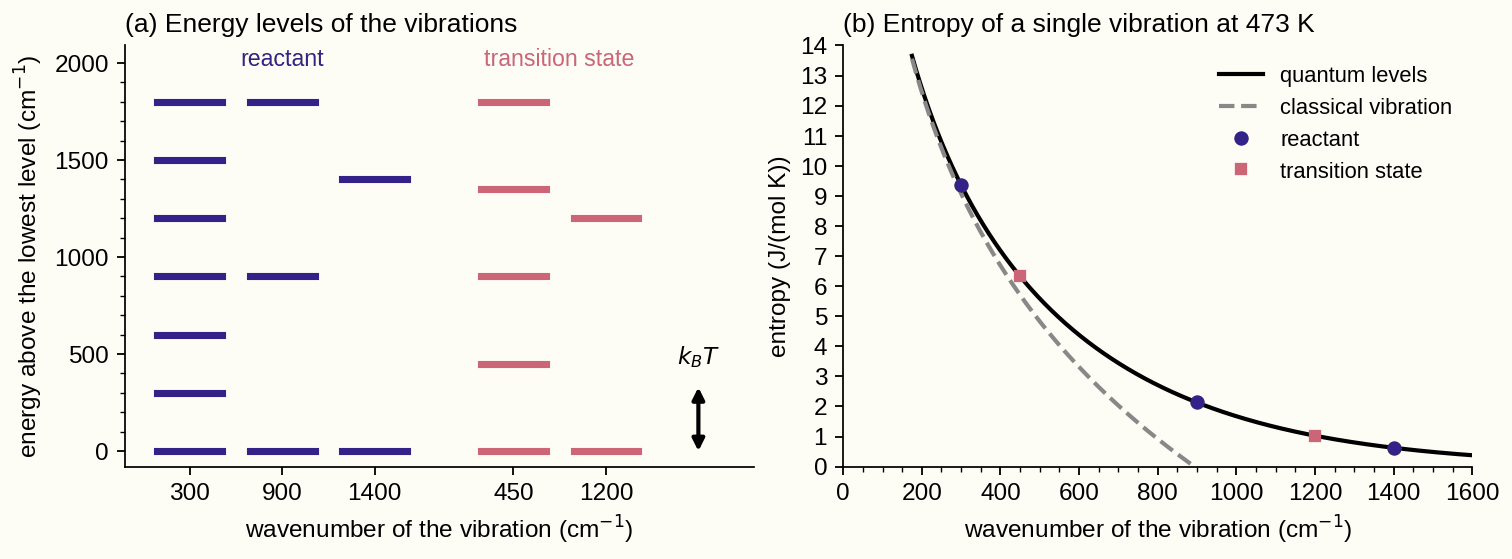

Two panels stand side by side. They describe an invented model reaction at 473 K, in which a reactant with three harmonic vibrations passes through a transition state with two. The missing vibration has become motion along the reaction coordinate.

**Panel (a), left.** Five columns of short horizontal bars show vibrational energy levels, measured upward from each vibration's lowest level, on a scale to about 2000 cm⁻¹. The three dark blue columns belong to the reactant, at 300, 900 and 1400 cm⁻¹. The two salmon columns belong to the transition state, at 450 and 1200 cm⁻¹. Within a column the bars are equally spaced by that wavenumber, so the 300 column is a ladder of seven bars, while the 1400 and 1200 columns show only two each. At the far right, a black double arrow marks the thermal energy $k_BT$. It is slightly taller than the first gap of the 300 ladder and clearly shorter than that of the 450 ladder.

**Panel (b), right.** The entropy of one vibration, from 0 to 14 J/(mol K), is plotted against its wavenumber, from 0 to 1600 cm⁻¹. A solid black curve, from the quantum levels, falls steeply from nearly 14 at the left and flattens to about 0.4 at the right edge. Five markers sit on it:

- Dark blue circles, reactant: just over a third of the way from 9 to 10 at 300 cm⁻¹, slightly above 2 at 900, and a little over halfway from 0 to 1 at 1400.
- Salmon squares, transition state: about a third of the way from 6 to 7 at 450 cm⁻¹, and almost exactly on 1 at 1200.

A dashed grey curve, for a classical vibration, starts almost on top of the black one but drops away below it. It passes about 5.5 at 460 cm⁻¹ and 4.3 at 530, and reaches zero near 890.

**What it means.** Entropies of independent vibrations add. Sum the squares, subtract the sum of the circles, and the activation entropy $\Delta S^\ddagger$ comes out near −4.8 J/(mol K).

Which vibration was lost? Suppose it was the one at 900 cm⁻¹. Then 300 stiffens to 450, 1400 softens to 1200, and the changes are −2.13, −3.03 and +0.40. Suppose instead that it was the one at 300. Now 900 softens to 450, and the changes are −9.36, +4.19 and +0.40. Both accounts total −4.8. The first describes a tightened transition state, the second a loosened one, and the entropy can't distinguish them. That would take the atomic displacements in each vibration.

The dashed curve gives access to a quantity on neither axis: the Arrhenius prefactor $A$, taken from the tangent to $\ln k$ against $1/T$ at 473 K, where $k$ is the rate constant. If every crossing of the barrier top succeeds and there is no tunnelling,

$$A=\mathrm e\,\frac{k_BT}{h}\,e^{\Delta S^\ddagger/R},$$

where $h$ is Planck's constant, $R$ the gas constant and $\mathrm e$ Euler's number. The factor $\mathrm e$ arises because the Eyring prefactor $k_BT/h$ itself grows with temperature. A classical vibration of frequency $\nu$ has entropy $R\ln(\mathrm e\,k_BT/h\nu)$. Set this equal to the entropy lost, $-\Delta S^\ddagger$, and the solution is $\nu=A$.

So the dashed curve works as a conversion chart. Enter it at a height of 4.8, go down to the wavenumber axis, and multiply the reading by the speed of light, $3.00\times10^{10}$ cm/s. The result is close to $1.5\times10^{13}\ \mathrm{s^{-1}}$.

Compare the wavenumber just used with the five column labels in panel (a): no vibration of the model lies there. The prefactor has the unit of a frequency, but here it belongs to no vibration of the reactant or the transition state. It is the frequency of a classical vibration whose complete loss would cost the same entropy as all the changes together.

Tunnelling breaks the conversion. With a tunnelling correction for a barrier frequency of 1000 cm⁻¹, the same model has a tangent prefactor of $9.6\times10^{12}\ \mathrm{s^{-1}}$, although all five markers stay where they are.